Dear colleague,

The electrical resistance of your tungsten contact plug at 350 K fixes the heat that its electrons conduct, provided that they are degenerate, scatter elastically, and conduct equally well at all energies within a few $k_BT$ of the chemical potential. Under these premises the electronic thermal conductivity $k_e$ and the electrical conductivity $\sigma$ obey
\begin{equation}
\frac{k_e}{\sigma T}=L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 ,
\label{eq:wf}
\end{equation}
whatever the shape of the Fermi surface. This is the Wiedemann--Franz law with the Sommerfeld value of the Lorenz number, $L_0$ = 2.44 × 10⁻⁸ W\,$\Omega$/K$^2$. I derive it first from the Boltzmann equation of a bulk metal, and then by counting the many-electron states of the channels that feed a quantum scatterer. After that I set out what each route assumes and apply the result to a model of your plug.

The electron has charge $-e$ with $e>0$, $k_B$ is Boltzmann's constant and $h=2\pi\hbar$ is Planck's constant. The electrons are independent particles in fixed bands, each orbital state holds two spin directions, and there is no magnetic field. Degenerate means that the chemical potential $\mu$ lies many $k_BT$ from the edges of the conducting bands. Elastic means that a collision leaves the energy of the electron unchanged. The conductivity $\sigma$ is taken at uniform temperature and $k_e$ at zero electric current; heat carried by the lattice is no part of $k_e$. I write $L=k_e/(\sigma T)$ for the ratio before any limit is taken.

\section*{First derivation: the Boltzmann equation}

Label a Bloch state, band and wave vector together, by $\alpha$. It has energy $\varepsilon_\alpha$, velocity $\mathbf v_\alpha=\hbar^{-1}\nabla_{\mathbf k}\varepsilon_\alpha$ and occupation $f_\alpha$. In a steady electric field $\mathbf E$ the occupation obeys
\begin{equation}
\mathbf v_\alpha\cdot\nabla f_\alpha-\frac{e}{\hbar}\,\mathbf E\cdot\nabla_{\mathbf k}f_\alpha
=\sum_\beta W_{\alpha\beta}\left[f_\beta(1-f_\alpha)-f_\alpha(1-f_\beta)\right].
\label{eq:boltz}
\end{equation}
I take the rates to be symmetric, $W_{\alpha\beta}=W_{\beta\alpha}\ge 0$, and elastic, so that they contain the factor $\delta(\varepsilon_\alpha-\varepsilon_\beta)$. Their dependence on direction and band is otherwise free. The products $f_\alpha f_\beta$ cancel, and the right side becomes $-(Cf)_\alpha$ with the linear collision operator
\begin{equation}
(Cg)_\alpha=\sum_\beta W_{\alpha\beta}\,(g_\alpha-g_\beta).
\end{equation}
For any function $F$ of the energy, this definition gives
\begin{equation}
\bigl(C[Fg]\bigr)_\alpha-F(\varepsilon_\alpha)(Cg)_\alpha
=\sum_\beta W_{\alpha\beta}\left[F(\varepsilon_\alpha)-F(\varepsilon_\beta)\right]g_\beta=0 ,
\label{eq:comm}
\end{equation}
because the bracket vanishes wherever the rate does not. A function of energy therefore passes through $C$ like a constant, and $C$ acting on such a function gives zero.

Now write $f_\alpha=f(\varepsilon_\alpha)+g_\alpha$, where $f=1/(e^{(\varepsilon-\mu)/k_BT}+1)$ is the Fermi function at the local $\mu$ and $T$. With $f'=\partial f/\partial\varepsilon$, its other derivatives are $\partial f/\partial\mu=-f'$ and $\partial f/\partial T=-f'(\varepsilon-\mu)/T$. For a uniform field and uniform gradients, to first order in them, Eq.~(\ref{eq:boltz}) reads
\begin{equation}
(-f')\,\mathbf v_\alpha\cdot\left[e\mathbf X+(\varepsilon_\alpha-\mu)\frac{\nabla T}{T}\right]=-(Cg)_\alpha ,
\qquad \mathbf X=\mathbf E+\frac{\nabla\mu}{e}.
\label{eq:lin}
\end{equation}
The effective field $\mathbf X$ is the gradient of the electrochemical potential divided by $e$. The electrical and the thermal driving terms differ in their dependence on the state by a function of energy. By Eq.~(\ref{eq:comm}), one vector mean free path $\boldsymbol\Lambda_\alpha$ then solves both problems:
\begin{equation}
(C\boldsymbol\Lambda)_\alpha=\mathbf v_\alpha ,\qquad
g_\alpha=-(-f')\,\boldsymbol\Lambda_\alpha\cdot\left[e\mathbf X+(\varepsilon_\alpha-\mu)\frac{\nabla T}{T}\right].
\label{eq:sol}
\end{equation}

To see that $\boldsymbol\Lambda$ exists, consider one energy shell, that is, all states of a given energy. The operator $C$ acts within the shell, is symmetric, and satisfies
\begin{equation}
\sum_\alpha g_\alpha(Cg)_\alpha=\frac12\sum_{\alpha,\beta}W_{\alpha\beta}\,(g_\alpha-g_\beta)^2 .
\label{eq:form}
\end{equation}
Suppose that chains of collisions connect all states of the shell. Then the solutions of $Cg=0$ are the constants, and $C\boldsymbol\Lambda=\mathbf v$ is solvable if the velocities sum to zero over the shell. They do, since time reversal pairs each state with one of the same energy and opposite velocity. For the same reason a constant added to $\boldsymbol\Lambda$ carries no current.

In a volume $\mathcal V$ the densities of electric current and heat current are
\begin{equation}
\mathbf j=-\frac{2e}{\mathcal V}\sum_\alpha\mathbf v_\alpha g_\alpha ,\qquad
\mathbf q=\frac{2}{\mathcal V}\sum_\alpha(\varepsilon_\alpha-\mu)\,\mathbf v_\alpha g_\alpha .
\end{equation}
All the information on bands and collisions can be collected in one tensor function of energy, the transport function $S$, with Cartesian indices $a$ and $b$, and in its moments $K_n$:
\begin{equation}
S_{ab}(\varepsilon)=\frac{2e^2}{\mathcal V}\sum_\alpha v_{\alpha a}\Lambda_{\alpha b}\,\delta(\varepsilon-\varepsilon_\alpha),\qquad
K_n=\int d\varepsilon\,(-f')\,(\varepsilon-\mu)^n S(\varepsilon).
\end{equation}
Since $\mathbf v=C\boldsymbol\Lambda$, the tensor $S$ is symmetric. By Eq.~(\ref{eq:form}) it is positive definite when the velocities on the shell span all three directions, which I assume. Inserting Eq.~(\ref{eq:sol}) in the currents gives
\begin{equation}
\mathbf j=K_0\mathbf X+\frac{K_1\nabla T}{eT},\qquad
\mathbf q=-\frac{K_1\mathbf X}{e}-\frac{K_2\nabla T}{e^2T}.
\end{equation}
At uniform temperature the first relation identifies $\sigma$ with $K_0$. At zero electric current it requires the thermoelectric field $\mathbf X=-K_0^{-1}K_1\nabla T/(eT)$. With this field the second relation takes the form $\mathbf q=-k_e\nabla T$, and
\begin{equation}
\sigma=K_0,\qquad k_e=\frac{K_2-K_1K_0^{-1}K_1}{e^2T}.
\label{eq:coef}
\end{equation}

It remains to evaluate the moments. With $x=(\varepsilon-\mu)/k_BT$, the weight is $(-f')\,d\varepsilon=w(x)\,dx$, where $w=1/[4\cosh^2(x/2)]$. This weight defines the thermal window, and degeneracy lets us extend the integrals over all real $x$. Call the resulting numbers $I_n=\int x^nw\,dx$. Then $I_0=1$, because $f$ falls from one to zero, and the odd $I_n$ vanish, because $w$ is even. For $x>0$ we have $w=\sum_{m\ge1}(-1)^{m+1}m\,e^{-mx}$, and integration term by term gives, for even $n\ge2$,
\begin{equation}
I_n=2\,n!\sum_{m=1}^\infty\frac{(-1)^{m+1}}{m^n},\qquad
I_2=\frac{\pi^2}{3},\qquad I_4=\frac{7\pi^4}{15}.
\end{equation}
Let $S$ be smooth across the window, varying on an energy scale $E_s\gg k_BT$. Its Taylor expansion about $\mu$, with primes for energy derivatives taken there, yields
\begin{equation}
\begin{aligned}
K_0&=S+\frac{\pi^2}{6}(k_BT)^2S''+\dots,\\
K_1&=\frac{\pi^2}{3}(k_BT)^2S'+\dots,\\
K_2&=\frac{\pi^2}{3}(k_BT)^2S+\frac{7\pi^4}{30}(k_BT)^4S''+\dots
\end{aligned}
\label{eq:mom}
\end{equation}
The term $K_1K_0^{-1}K_1$ is of order $(k_BT)^4$, whereas $K_2$ starts at $(k_BT)^2$. To leading order in $k_BT/E_s$, Eq.~(\ref{eq:coef}) thus becomes
\begin{equation}
\sigma_{ab}=S_{ab}(\mu),\qquad
(k_e)_{ab}=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2T\,\sigma_{ab}.
\end{equation}
This is Eq.~(\ref{eq:wf}), component by component. The Fermi surface, with any number of sheets and any anisotropy, enters both conductivities through the same tensor $S(\mu)$ and drops out of the relation between them.

When $S$ is a multiple of the unit tensor, Eq.~(\ref{eq:coef}) says that $(eT)^2L=K_2/K_0-(K_1/K_0)^2$. This is the variance of the electron energy under the weight $(-f')S$. Keeping the next terms of Eq.~(\ref{eq:mom}) in it gives the first correction,
\begin{equation}
\frac{L}{L_0}=1+\frac{\pi^2}{3}(k_BT)^2\left[\frac85\,\frac{S''}{S}-\left(\frac{S'}{S}\right)^2\right]+O\!\left(\frac{(k_BT)^4}{E_s^4}\right).
\label{eq:corr}
\end{equation}

\section*{Second derivation: counting states in a channel}

This route uses neither a kinetic equation nor the Fermi function. Treat the whole plug as a static quantum scatterer, joined by ideal leads to two reservoirs. Each reservoir sends electrons into its lead in thermal equilibrium and absorbs all electrons that return. The motion in a lead separates into transverse modes, and I call one mode, with one spin and one direction of travel, a channel. The first task is to find the currents that a single channel carries.

Close the channel into a ring of length $\ell$, and let its velocity $v$ be constant over the energies of interest. The allowed wave numbers are spaced by $2\pi/\ell$, so the levels are equally spaced by $\Delta=hv/\ell$. Each electron passes a given point $v/\ell=\Delta/h$ times per unit time. The particle current is therefore $\Delta/h$ times the number of electrons, and the energy current is $\Delta/h$ times their energy.

Measure energies from a reference value $\mu_0$ midway between two levels, so that the levels lie at $(l-\tfrac12)\Delta$ with integer $l$. Degeneracy lets us continue this ladder downward without end. In the reference state all levels with $l\le0$ are filled, and I count the electron number $N$ and the energy $U$ relative to that state. Adding $N$ electrons in the lowest free levels costs
\begin{equation}
\Delta\sum_{l=1}^{N}\left(l-\tfrac12\right)=\tfrac12N^2\Delta ,
\end{equation}
and removing the top $|N|$ electrons costs the same amount, so the formula holds for either sign of $N$.

Every other state with the same $N$ is reached by raising the top electron by $\lambda_1$ levels, the next by $\lambda_2$, and so on, with their order preserved. The exclusion principle requires $\lambda_1\ge\lambda_2\ge\dots\ge0$, and each such list with finitely many nonzero entries describes one state. A list is fixed by stating how many of its entries equal $1$, how many equal $2$, and so forth. Call these numbers $n_r$. They take the values $0,1,2,\dots$ independently of one another, and the energy of the state is
\begin{equation}
U=\tfrac12N^2\Delta+\Delta\sum_{r=1}^\infty r\,n_r .
\end{equation}
For a reservoir at temperature $T$ and electrochemical potential $\mu_0+\nu$, the grand partition function consequently factorises:
\begin{equation}
Z=\left[\sum_{N=-\infty}^{\infty}\exp\!\left(-\frac{\tfrac12N^2\Delta-\nu N}{k_BT}\right)\right]
\prod_{r=1}^\infty\frac{1}{1-e^{-r\Delta/k_BT}} .
\label{eq:Z}
\end{equation}
The first factor governs the charge. The second describes excitations that carry no charge and does not contain $\nu$.

Take the ring long, so that $\Delta\ll k_BT$. The sum over $N$ becomes a Gaussian integral with mean $\nu/\Delta$ and variance $k_BT/\Delta$. The mean of $N^2\Delta/2$ is then $\nu^2/(2\Delta)+k_BT/2$. Each factor of the product is a geometric series and gives $\langle n_r\rangle=1/(e^{r\Delta/k_BT}-1)$. The energy of the neutral excitations becomes
\begin{equation}
\sum_{r=1}^\infty\frac{r\Delta}{e^{r\Delta/k_BT}-1}\;\to\;
\frac{(k_BT)^2}{\Delta}\int_0^\infty\frac{y\,dy}{e^y-1}
=\frac{\pi^2}{6}\,\frac{(k_BT)^2}{\Delta},
\end{equation}
where expanding the integrand in powers of $e^{-y}$ turns the integral into $\sum_{m\ge1}m^{-2}=\pi^2/6$. Multiply $\langle N\rangle$ and $\langle U\rangle$ by $\Delta/h$ and let $\Delta\to0$. The term $k_BT/2$ disappears in this limit, and the particle and energy currents of the channel, relative to the reference state, are
\begin{equation}
J_N=\frac{\nu}{h},\qquad
J_U=\frac1h\left[\frac{\nu^2}{2}+\frac{\pi^2}{6}(k_BT)^2\right].
\label{eq:chan}
\end{equation}
The velocity has cancelled. All channels fed by one reservoir carry the same currents, whichever band they belong to.

Now insert the scatterer. At each energy it has a transmission matrix $\hat t$ from lead 1 to lead 2, a transmission matrix $\hat t'$ for the opposite direction, and a reflection matrix $\hat r$ in lead 1. An electron incident in mode $m$ of lead 1 passes with probability $(\hat t^\dagger\hat t)_{mm}$ and keeps its energy. Unitarity of the scattering matrix gives $\hat r^\dagger\hat r+\hat t^\dagger\hat t=1$ and $\hat r\hat r^\dagger+\hat t'\hat t'^\dagger=1$. Taking traces shows that the sum of the transmission probabilities is the same in both directions:
\begin{equation}
\mathcal T=\mathrm{Tr}\,\hat t^\dagger\hat t=\mathrm{Tr}\,\hat t'^\dagger\hat t' .
\end{equation}
At energies where both reservoirs are full, the opposite flows therefore cancel. Over the range where their occupations differ, I assume that the transmission probabilities do not depend on energy. Each channel then passes the same fraction of its particle current and of its energy current. Summing Eq.~(\ref{eq:chan}) over modes and both spins gives the net electric current $I$ and the net energy current $Q$ from reservoir 1 to reservoir 2:
\begin{equation}
I=-\frac{2e\mathcal T}{h}(\nu_1-\nu_2),\qquad
Q=\frac{2\mathcal T}{h}\left[\frac{\nu_1^2-\nu_2^2}{2}+\frac{\pi^2k_B^2}{6}\left(T_1^2-T_2^2\right)\right].
\end{equation}
The reservoir voltages are defined by $\nu_i=-eV_i$, so $I=G(V_1-V_2)$ with the conductance $G=2e^2\mathcal T/h$. Zero electric current requires $\nu_1=\nu_2$. There is then no net flow of particles, $Q$ is a heat current, and eliminating $\mathcal T$ in favour of $G$ gives
\begin{equation}
Q=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2G\,\frac{T_1^2-T_2^2}{2}
=L_0\,G\,\bar T\,(T_1-T_2),\qquad \bar T=\frac{T_1+T_2}{2}.
\label{eq:Q}
\end{equation}
The thermal conductance $G_{\rm th}=Q/(T_1-T_2)$ thus equals $L_0G\bar T$. For a conductor of height $H$ and cross-section $A$, define $\sigma=GH/A$ and $k_e=G_{\rm th}H/A$. The geometry cancels in their ratio, and Eq.~(\ref{eq:wf}) follows again, at the mean temperature. The modes of the leads and the properties of the scatterer enter both conductances through the single number $\mathcal T$.

\section*{What each route assumes}

Both routes assume independent, degenerate electrons that keep their energy when they scatter, and both impose zero electric current in defining the thermal coefficient. They use elasticity at different steps. In the first it makes the right side of Eq.~(\ref{eq:comm}) vanish, so that one mean free path serves for charge and heat. In the second it lets each transmitted electron deliver the energy with which it left its reservoir, so that one transmission serves for both currents.

The first route further assumes a homogeneous bulk metal whose electrons are described by occupations of Bloch states, with symmetric transition rates that connect each energy shell. It assumes a local temperature and chemical potential, and it works to first order in their gradients. It needs no relaxation time and no isotropy. It gives a relation between tensors, and it allows $S$ to depend on energy, with the consequence stated in Eq.~(\ref{eq:corr}).

Smoothness of $S$ is a premise separate from degeneracy, as two model transport functions show. For $S\propto\varepsilon^{3/2}$, with energy measured from the band edge, Eq.~(\ref{eq:corr}) gives
\begin{equation}
\frac{L}{L_0}\simeq1-\frac{7\pi^2}{20}\left(\frac{k_BT}{\mu}\right)^2 .
\end{equation}
At 350 K, where $k_BT$ = 30.2 meV, an assumed $\mu$ of 2 eV puts $L$ below $L_0$ by 0.079 percent. For $S\propto1+(\varepsilon-\mu)^2/E_s^2$, the moment $K_1$ vanishes, and $I_2$ and $I_4$ give the ratio without any expansion:
\begin{equation}
\frac{L}{L_0}=\frac{1+7\pi^2u/5}{1+\pi^2u/3},\qquad u=\left(\frac{k_BT}{E_s}\right)^2 .
\end{equation}
With an assumed $E_s$ of 100 meV this ratio is 1.74 at the same temperature, however distant the band edges are.

How quickly does $L$ leave the Sommerfeld value as the thermal window widens? The plot shows $L/L_0$ against temperature for the two models, with $\mu$ = 2 eV in the first and $E_s$ = 100 meV in the second held fixed. Both start from one, but the first stays indistinguishable from it on this scale while the second rises steeply, and Eq.~(\ref{eq:corr}) follows that rise only at low temperature: at 350 K it gives 1.96 in place of 1.74.

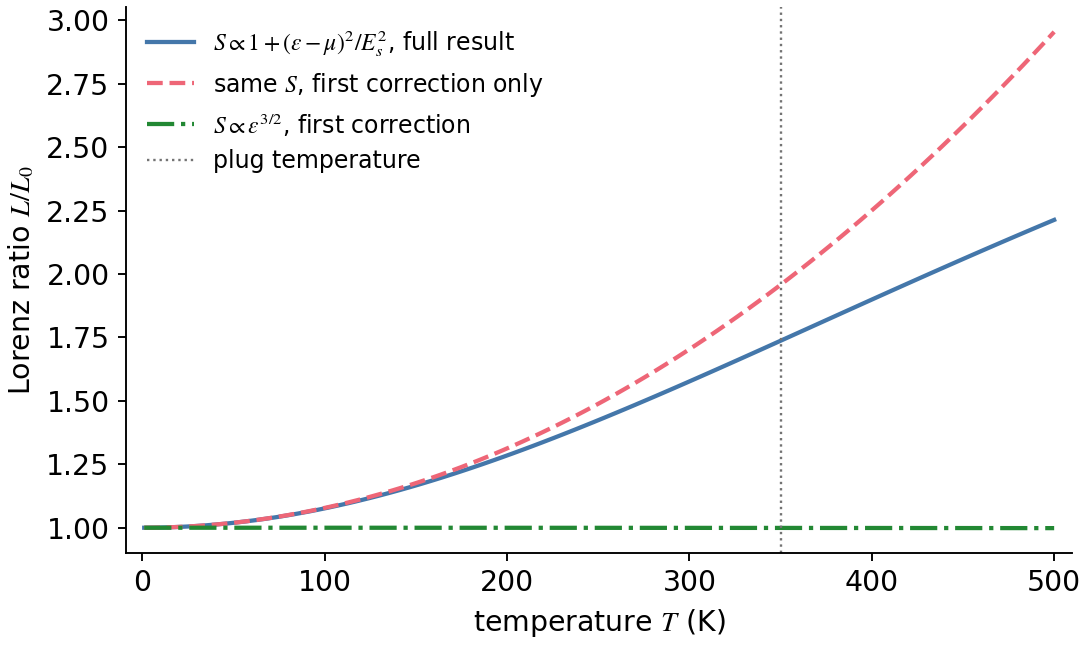

The second route assumes a static scatterer with a unitary scattering matrix, ideal leads whose channels have constant velocity, and reservoirs that emit in equilibrium and absorb without reflection. It assumes transmission probabilities that are constant over the thermal windows of both reservoirs, which takes the place of the condition $E_s\gg k_BT$. It needs no temperature inside the plug, no homogeneity and no small temperature difference. Interference and elastic reflection at the two ends are contained in $\mathcal T$. Its $\sigma$ and $k_e$ are accordingly effective values for the whole structure, and Eq.~(\ref{eq:Q}) relates conductances taken between the same two reservoirs.

\section*{A model of your plug}

The compiled Debye temperature of tungsten is 400 K (listed by Wikipedia, temperature not stated). It corresponds to a phonon energy of 34.5 meV, which is larger than $k_BT$ at 350 K. An electron that absorbs such a phonon changes its energy shell, so that process lies outside the premises of both routes. I therefore define the model plug as one whose resistivity comes from static defects and walls, with a transport function that is constant across the window. The figures that follow belong to this model.

Take a cylinder of diameter $d$ = 40 nm and height $H$ = 100 nm at 350 K, with an assumed effective resistivity $\rho=1/\sigma$ of 200 $\Omega$\,nm. Its electrical resistance $R$, electronic thermal conductivity and electronic thermal resistance $R_{\rm th}$ are
\begin{equation}
R=\frac{4\rho H}{\pi d^2},\qquad k_e=\frac{L_0T}{\rho},\qquad R_{\rm th}=\frac{4H}{\pi d^2k_e}=\frac{R}{L_0T}.
\end{equation}
These give $R$ = 15.9 $\Omega$, $k_e$ = 42.8 W/(m\,K) and $R_{\rm th}$ = 1.86 × 10⁶ K/W. Read as a scatterer, the same plug has a total transmission $\mathcal T=h/(2e^2R)$ of 811. With its ends held 10 K apart about a mean of 350 K and no electric current flowing, Eq.~(\ref{eq:Q}) gives an electronic heat current of 5.37 × 10⁻⁶ W. The last form of $R_{\rm th}$ contains neither the dimensions nor the resistivity, so within these premises your readings of $R$ and $T$ suffice to determine it.

With best wishes.